Logarithmic charge loss of a leaky cycled cell

A programmed floating-gate cell stores its state as electrons on an isolated conductor. If program/erase cycling has left the tunnel oxide leaky, the field of those electrons drives a current through the oxide, the stress-induced leakage current. Each electron that leaves lowers the field, and the lower field lowers the current. We follow this feedback for a current that depends exponentially on the field, and find that the threshold voltage falls with the logarithm of time. From that law we obtain the retention time and the leakage that a given lifetime allows, and then apply the results to a model tail cell in a NOR array.

1. Premises and conventions

The cell is a transistor with a floating gate between its channel and its control gate. A tunnel oxide of thickness t_ox and area A separates the floating gate from the substrate. Charges, capacitances and currents are taken per unit tunnel area: each is the value for the whole cell divided by A. This includes the capacitance between the two gates, whatever the area of the dielectric between them. The time t is counted from the end of programming, q is the elementary charge, and ln is the natural logarithm.

P1. Capacitances. The floating gate is an equipotential. It couples to the control gate through the interpoly capacitance C_pp, and to the substrate, source and drain through C_B, C_S and C_D. All four are constant. The total capacitance and the gate coupling ratio are

C_T = C_pp + C_B + C_S + C_D,   α = C_pp/C_T.   (1)

P2. Field. The field in the tunnel oxide is uniform. Work-function differences and band bending are set to zero, and the dielectrics hold no charge. The floating gate carries the charge −σ per unit tunnel area, so σ is positive when it holds excess electrons. The field F is counted positive when it points from the substrate to the floating gate, the direction that pushes electrons off the floating gate.

P3. Storage. Source, drain and substrate are grounded. The control gate is held at a constant voltage V_G, which is zero in unpowered storage. The temperature is constant.

P4. Leakage. Charge leaves the floating gate through the tunnel oxide and by no other path. Within a range of fields F_min ≤ F ≤ F_max the current density is

J = J₀ exp(F/F₀).   (2)

The positive constants J₀ and F₀ describe the oxide as cycling has left it, and they do not change during storage. F₀ is the rise in field that multiplies the current by e. Since (2) would give a current at zero field, we require F_min > 0. If the current flows through one small spot, J is that current divided by A.

P5. Continuity. The stored charge is treated as a continuous variable. Section 9 replaces this premise by the escape of single electrons.

P6. Reading. The threshold voltage V_t is the control-gate voltage at which the floating gate reaches a fixed potential V_on, with source and substrate grounded and the drain at a fixed read voltage V_DR. A read moves no charge on or off the floating gate. The cell reads as programmed as long as V_t is at or above a read level V_R.

When we compare cells of one array, they share every parameter except J₀. A tail cell is one whose J₀ lies at the high end of the spread in the array.

2. From stored charge to oxide field

The charge on the floating gate is the sum of the charges on the four capacitor plates that belong to it. With V_FG the floating-gate potential and V_B, V_S and V_D the terminal voltages, P1 gives

−σ = C_pp(V_FG − V_G) + C_B(V_FG − V_B) + C_S(V_FG − V_S) + C_D(V_FG − V_D).   (3)

The terms in V_FG add up to C_T V_FG. Solving for the potential,

V_FG = (−σ + C_pp V_G + C_B V_B + C_S V_S + C_D V_D)/C_T.   (4)

In storage the last three terms vanish by P3. The substrate is at zero, so the field directed from the substrate to the floating gate is F = −V_FG/t_ox. Therefore

F = (σ − C_pp V_G)/(C_T t_ox).   (5)

Stored electrons make F positive, and a negative gate voltage raises it further. The capacitance that converts charge into oxide field is the total C_T, because the stored charge is shared among all four capacitors.

3. From stored charge to threshold voltage

For a read, put V_FG = V_on, V_G = V_t, V_D = V_DR and V_S = V_B = 0 into (4) and multiply by C_T:

C_T V_on = −σ + C_pp V_t + C_D V_DR.

Setting σ = 0 defines the threshold of the neutral cell,

V_t0 = (C_T V_on − C_D V_DR)/C_pp.   (6)

For any other charge the same equation gives

V_t = V_t0 + σ/C_pp.   (7)

Here the relevant capacitance is C_pp, because the control gate has to cancel the stored charge through that capacitor. Eliminating σ between (5) and (7) links the storage field to the threshold:

F = α(V_t − V_t0 − V_G)/t_ox.   (8)

A cell programmed to the threshold V_ti thus starts with the field F_i = α(V_ti − V_t0 − V_G)/t_ox. We require F_i to lie in the range of P4.

4. The discharge equation and its solution

Electrons that cross the tunnel oxide reduce σ, and by P4 nothing else changes it. Conservation of charge gives

dσ/dt = −J.   (9)

Differentiate (5) with respect to time. The capacitances, t_ox and V_G are constant, so dF/dt = (dσ/dt)/(C_T t_ox). Inserting (9) and then (2) leaves one equation for the field:

dF/dt = −[J₀/(C_T t_ox)] exp(F/F₀),   with F = F_i at t = 0.   (10)

This equation is nonlinear in F, but it becomes linear in the variable w = exp(−F/F₀). By the chain rule dw/dt = −(w/F₀) dF/dt. When (10) is inserted, the two minus signs cancel and the factor w cancels exp(F/F₀). What remains is a constant:

dw/dt = 1/τ₀,   where τ₀ = C_T t_ox F₀/J₀.   (11)

The product C_T t_ox F₀ is a charge per area and J₀ is a current per area, so τ₀ is a time. A quantity with a constant derivative grows linearly from its initial value, which here is exp(−F_i/F₀):

exp(−F/F₀) = exp(−F_i/F₀) + t/τ₀.   (12)

Every solution of (10) has to satisfy (12), and (12) fixes one value of F at each time, so the solution is unique.

Now take the first term on the right of (12) out as a factor. The right side becomes exp(−F_i/F₀)(1 + t/τ), with the time constant

τ = τ₀ exp(−F_i/F₀) = C_T t_ox F₀/[J₀ exp(F_i/F₀)].   (13)

Taking the logarithm of both sides gives −F/F₀ = −F_i/F₀ + ln(1 + t/τ). Multiplying by −F₀, we arrive at the decay of the field:

F(t) = F_i − F₀ ln(1 + t/τ).   (14)

The denominator in (13) is the initial current density, J_i = J₀ exp(F_i/F₀). By (5), the numerator is the charge whose removal lowers the field by F₀. Hence τ is the time that the initial current would need to lower the field by F₀ if it did not weaken.

The field (14) decreases steadily, so it stays within the range of P4 until it reaches F_min. Setting F = F_min in (12) gives that time:

t_max = τ₀ exp(−F_min/F₀) − τ.   (15)

The results that follow hold under P1 to P6 for F_min ≤ F_i ≤ F_max and 0 ≤ t ≤ t_max.

5. The threshold loss

Define the threshold loss as the positive quantity ΔV = V_ti − V_t(t). By (7) it is the lost charge divided by C_pp. By (5) the lost charge is C_T t_ox(F_i − F), since the term in V_G drops out of the difference. Thus

ΔV = C_T t_ox(F_i − F)/C_pp = t_ox(F_i − F)/α.   (16)

Inserting (14) gives the logarithmic law of charge loss:

ΔV(t) = U ln(1 + t/τ),   where U = C_T t_ox F₀/C_pp = t_ox F₀/α.   (17)

Two quantities fix the whole curve. The voltage U contains the oxide thickness, the coupling ratio and the steepness of the leakage law, but neither J₀ nor the programmed level. The strength of the leak and the programmed level both enter through the time τ.

The current follows from putting (14) into (2). Since exp[−ln(1 + t/τ)] = 1/(1 + t/τ), and since J_i τ = C_T t_ox F₀ by (13),

J(t) = J_i/(1 + t/τ) = C_T t_ox F₀/(τ + t).   (18)

As a check, integrate (18) from 0 to t. The charge that has left is C_T t_ox F₀ ln(1 + t/τ), and division by C_pp returns (17). At t = τ the current has halved and the loss is U ln 2. For t ≫ τ the current approaches C_T t_ox F₀/t, which does not contain J₀: a leakier cell has by then fallen to a field that is lower by just enough to offset its larger J₀.

6. Early and late times

For x ≥ 0 we have 1 − x ≤ 1/(1 + x) ≤ 1. Integrating from zero gives x − x²/2 ≤ ln(1 + x) ≤ x. With x = t/τ, the loss at early times is

ΔV ≈ U t/τ = J_i t/C_pp   (t ≪ τ).   (19)

This is discharge at constant current. It overstates the loss by at most the fraction t/(2τ) of its own value.

For late times, write 1 + t/τ = (t/τ)(1 + τ/t) in (17):

ΔV = U ln(t/τ) + U ln(1 + τ/t).   (20)

By the same inequality the second term lies between zero and Uτ/t. On a logarithmic time axis the loss therefore approaches a straight line. Each tenfold increase in time then adds the same loss,

loss per decade = U ln 10   (t ≫ τ).   (21)

The straight line, extended backwards, crosses zero loss at t = τ. A record of threshold against time that reaches well beyond τ thus determines both leakage constants of a cell whose capacitances, oxide thickness, neutral threshold V_t0 and storage bias V_G are known. The slope gives U and hence F₀ = αU/t_ox. The initial threshold gives F_i by (8). The crossing gives τ and hence, by (13), J₀ = (C_T t_ox F₀/τ) exp(−F_i/F₀).

7. Programmed level, leak strength and gate bias

Programmed level. By (13), the right side of (12) equals (τ + t)/τ₀, so that F = F₀ ln[τ₀/(τ + t)]. Converting to threshold with (8),

V_t(t) = V_t0 + V_G + U ln[τ₀/(τ + t)].   (22)

The programmed level appears here through τ alone. Raising V_ti by an amount b raises F_i by αb/t_ox and so multiplies τ by exp(−b/U). Once t is much larger than τ, the sum τ + t hardly depends on τ. Cells with the same leak but different programmed levels therefore converge on the common curve

V_env(t) = V_t0 + V_G + U ln(τ₀/t).   (23)

Subtracting (22) from (23) gives U ln(1 + τ/t), which is positive and less than Uτ/t. Each cell approaches the common curve from below.

Leak strength. Take two cells programmed to the same level, the second with a J₀ that is r times that of the first. If the first has the time constant τ, the second has τ/r. From (17),

ΔV₂ − ΔV₁ = U ln[(τ + rt)/(τ + t)],   (24)

which tends to U ln r when t is much larger than both time constants. On a logarithmic time axis the curve of a tail cell is the curve of a less leaky cell moved to earlier times by the factor r. When both cells have reached the logarithmic regime, they fall in parallel.

Gate bias. At a fixed programmed level, a storage bias V_G changes F_i by −αV_G/t_ox, according to (8). Putting this into (13) and using the definition of U,

τ(V_G) = τ(0) exp(V_G/U).   (25)

U itself is unchanged. A negative gate voltage therefore speeds up the entire loss curve by the factor exp(|V_G|/U) without altering its shape. A stress of duration t exp(−|V_G|/U) produces the same threshold loss as unbiased storage for the time t, provided that the field stays within the range of P4 in both cases.

8. Retention time and cycling

The margin of the programmed cell is M = V_ti − V_R. By P6 the cell fails when its loss exceeds M. Setting ΔV = M in (17), dividing by U and exponentiating gives 1 + t/τ = exp(M/U). The retention time is therefore

t_R = τ[exp(M/U) − 1].   (26)

Let F_R = α(V_R − V_t0 − V_G)/t_ox be the storage field at which the threshold equals the read level, and require F_R ≥ F_min. By (16), M/U = (F_i − F_R)/F₀. With (13), the retention time takes the form

t_R = τ_R − τ,   where τ_R = τ₀ exp(−F_R/F₀).   (27)

The time τ_R does not depend on the programmed level, and it is an upper bound on t_R. Programming higher shortens τ, but it cannot add more than the original τ to the retention time. Lowering the read level by an amount b, in contrast, multiplies τ_R by exp(b/U). The reason is that the cell spends most of its life at the lowest fields it passes through, where the current is weakest.

Both terms in (27) are proportional to τ₀ and hence to 1/J₀. The requirement that a cell last for a lifetime t_L, that is t_R ≥ t_L, thus becomes a limit on its leak:

J₀ ≤ J₀,max = (C_T t_ox F₀/t_L)[exp(−F_R/F₀) − exp(−F_i/F₀)].   (28)

The cells that fail within t_L are those with J₀ above this limit. The first failure in an array is set by the cell with the largest J₀, which is why the tail cell is the one to calculate.

To connect the leak with the number of program/erase cycles N, we add one premise.

P7. Cycling. F₀ and the other cell parameters do not depend on N, and the prefactor of the tail cell grows as J₀(N) = J₀(N_ref)(N/N_ref)^m, where N_ref is a reference count and m > 0.

Since t_R is proportional to 1/J₀, it follows that t_R(N) = t_R(N_ref)(N_ref/N)^m. Setting this equal to t_L and solving for N gives the largest cycle count that meets the lifetime:

N_max = N_ref [t_R(N_ref)/t_L]^(1/m).   (29)

9. Single electrons

To find what the continuity premise P5 leaves out, let the electrons escape one at a time. In place of P5, assume that the waiting times are independent and exponentially distributed, each with the rate AJ/q evaluated at the field present before that escape.

By (7), one electron lowers the threshold by q/(AC_pp). By (5), it lowers the field by q/(AC_T t_ox). Measured in units of U and F₀ respectively, both steps equal

δ = q/(AC_T t_ox F₀) = q/(AC_pp U).   (30)

After k escapes the rate is (AJ_i/q) exp(−kδ). Equations (13) and (30) give q/(AJ_i) = τδ, so the mean wait for the next escape is τδ exp(kδ). The time t_n needed to lose n electrons is the sum of the waits from k = 0 to n − 1. Its mean is a geometric series:

⟨t_n⟩ = τ[exp(nδ) − 1] · δ/[exp(δ) − 1].   (31)

The loss of n electrons is a threshold loss of nδU, for which (26) gives τ[exp(nδ) − 1]. The mean time is thus the continuous result multiplied by δ/[exp(δ) − 1], a factor that tends to 1 as δ tends to zero.

The variance of an exponential wait is the square of its mean, and the variances of independent waits add. The variance of t_n is therefore a second geometric series, equal to (τδ)²[exp(2nδ) − 1]/[exp(2δ) − 1]. Divide it by the square of (31) and use the identity [exp(x) − 1]/[exp(x) + 1] = tanh(x/2). The relative standard deviation of t_n is

s = √[tanh(δ/2)/tanh(nδ/2)].   (32)

For small δ and large nδ this approaches √(δ/2). Since tanh x ≤ x and 1/tanh x ≤ 1 + 1/x for x > 0, (32) also gives s² ≤ δ/2 + 1/n. The continuous law thus describes the time to failure of an individual cell when both U and the margin M correspond to many electrons, so that δ is small and n is large.

10. Numerical illustration: a NOR tail cell after 100000 cycles

Consider a model tail cell in a NOR array that has been cycled 100000 times. It is programmed to V_ti = 7 V, stored with V_G = 0 and read against V_R = 5 V. The required lifetime is 10 years, with a year counted as 365.25 days. The following cell parameters are all assumed, so the results belong to this model cell and not to a particular technology.

Tunnel oxide thickness: t_ox = 10 nm
Tunnel area: A = 100 nm × 200 nm
Total capacitance of the cell: AC_T = 0.25 fF
Interpoly capacitance of the cell: AC_pp = 0.15 fF
Neutral threshold: V_t0 = 3 V
Field scale of the leak: F₀ = 0.2 MV/cm
Prefactor after cycling: J₀ = 1.0 × 10⁻¹⁷ A/cm²
Range of the leakage law: F_min = 0.5 MV/cm to F_max = 4 MV/cm
Cycling exponent: m = 0.5

Initial state. Per unit tunnel area, C_T = 1.25 × 10⁻⁶ F/cm² and C_pp = 7.50 × 10⁻⁷ F/cm², and the coupling ratio is α = 0.60. By (7) the programmed cell holds about 3745 excess electrons. Equation (8) gives F_i = 2.40 MV/cm, inside the assumed range. The initial current density is J_i = 1.63 × 10⁻¹² A/cm². For the whole cell this is 3.26 × 10⁻²² A, or one electron every 492 s on average.

Scales of the curve. Equations (17) and (13) give

U = 0.333 V,   τ = 1.54 × 10⁵ s = 1.78 days.

By (21) the late-time loss is 0.768 V per decade. By (15) the field stays in the assumed range for 65.0 years, which covers the required lifetime. Equations (14), (17) and (18) then give the following course.

Time (days) | F (MV/cm) | ΔV (V) | V_t (V) | Cell current (A)
1 | 2.31 | 0.15 | 6.85 | 2.08 × 10⁻²²
10 | 2.02 | 0.63 | 6.37 | 4.91 × 10⁻²³
100 | 1.59 | 1.35 | 5.65 | 5.69 × 10⁻²⁴
1000 | 1.13 | 2.11 | 4.89 | 5.78 × 10⁻²⁵
3652.5 | 0.87 | 2.54 | 4.46 | 1.58 × 10⁻²⁵

Between the third and fourth rows, one decade apart, the threshold falls by 0.762 V, within one percent of the late-time slope. The last row is the required lifetime. For comparison, a cell of the same array whose J₀ is assumed to be smaller by a factor of 10000 loses 0.0623 V in that time and keeps its state.

Retention. The margin is M = 2.0 V, and the field at the read level is F_R = 1.20 MV/cm. Equation (26) gives

t_R = 715 days = 1.96 years,

so the tail cell misses the required lifetime. One electron is worth 1.07 mV of threshold, δ = 0.00320, and the margin is exceeded with the loss of n = 1873 electrons. By (31), single-electron escape shortens the mean time for that loss by 0.16 %. By (32), it spreads the time by 4.0 % of the mean. Both effects are small beside the shortfall in lifetime.

Stress test. A gate bias of −1.5 V raises the initial field to 3.30 MV/cm, still inside the assumed range. By (25) it speeds up the loss by a factor of 90.0, so the loss of the full lifetime appears in 40.6 days.

Meeting the lifetime. Programming 1 V higher raises the initial field to 3 MV/cm but, by (27), adds no more than 1.69 days to the retention time. The lifetime is met if the read level is lowered to the final threshold of 4.46 V, or if the leak is reduced to the limit (28), J₀,max = 1.96 × 10⁻¹⁸ A/cm². Under P7, with N_ref = 100000, equation (29) places that limit at about 3800 cycles. After the full 100000 cycles, the model tail cell loses 2.54 V in 10 years and crosses its read level after 1.96 years.

Programming higher is compared with reducing the leak in the figure, which shows the threshold (22) at V_G = 0 and U = 0.333 V for the tail cell, for the same cell programmed 1 V higher, and for a cell whose leak is reduced to J₀,max. The curve that starts higher merges with that of the tail cell and crosses the read level at almost the same time. Reducing the leak instead moves the whole curve to later times by a factor of 5.1, so that it reaches V_R just at the required lifetime of 10 years, or 3.16 × 10⁸ s.

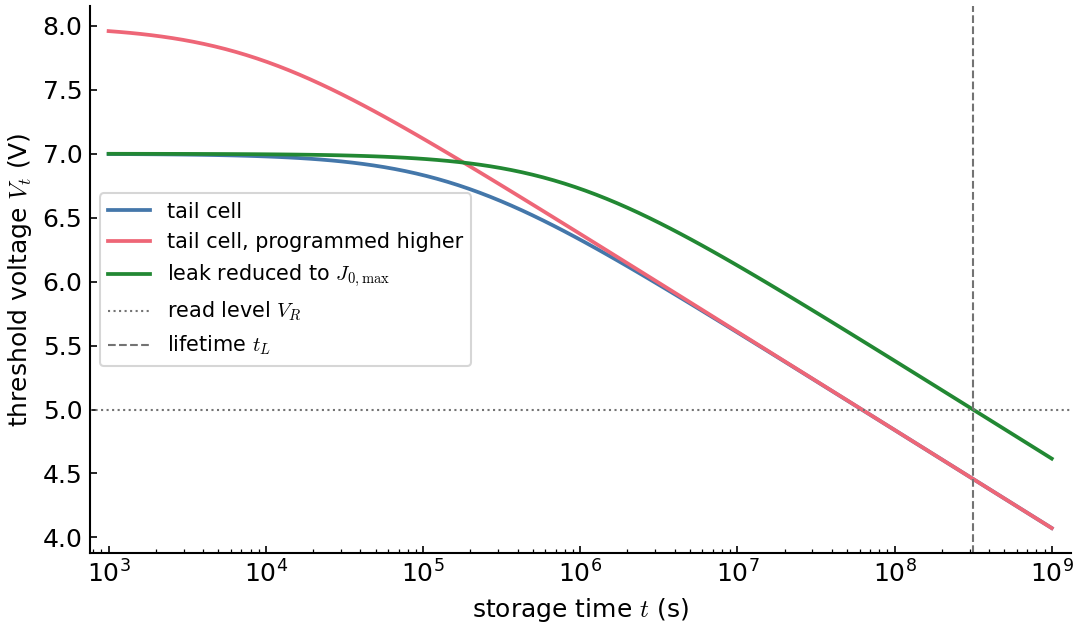

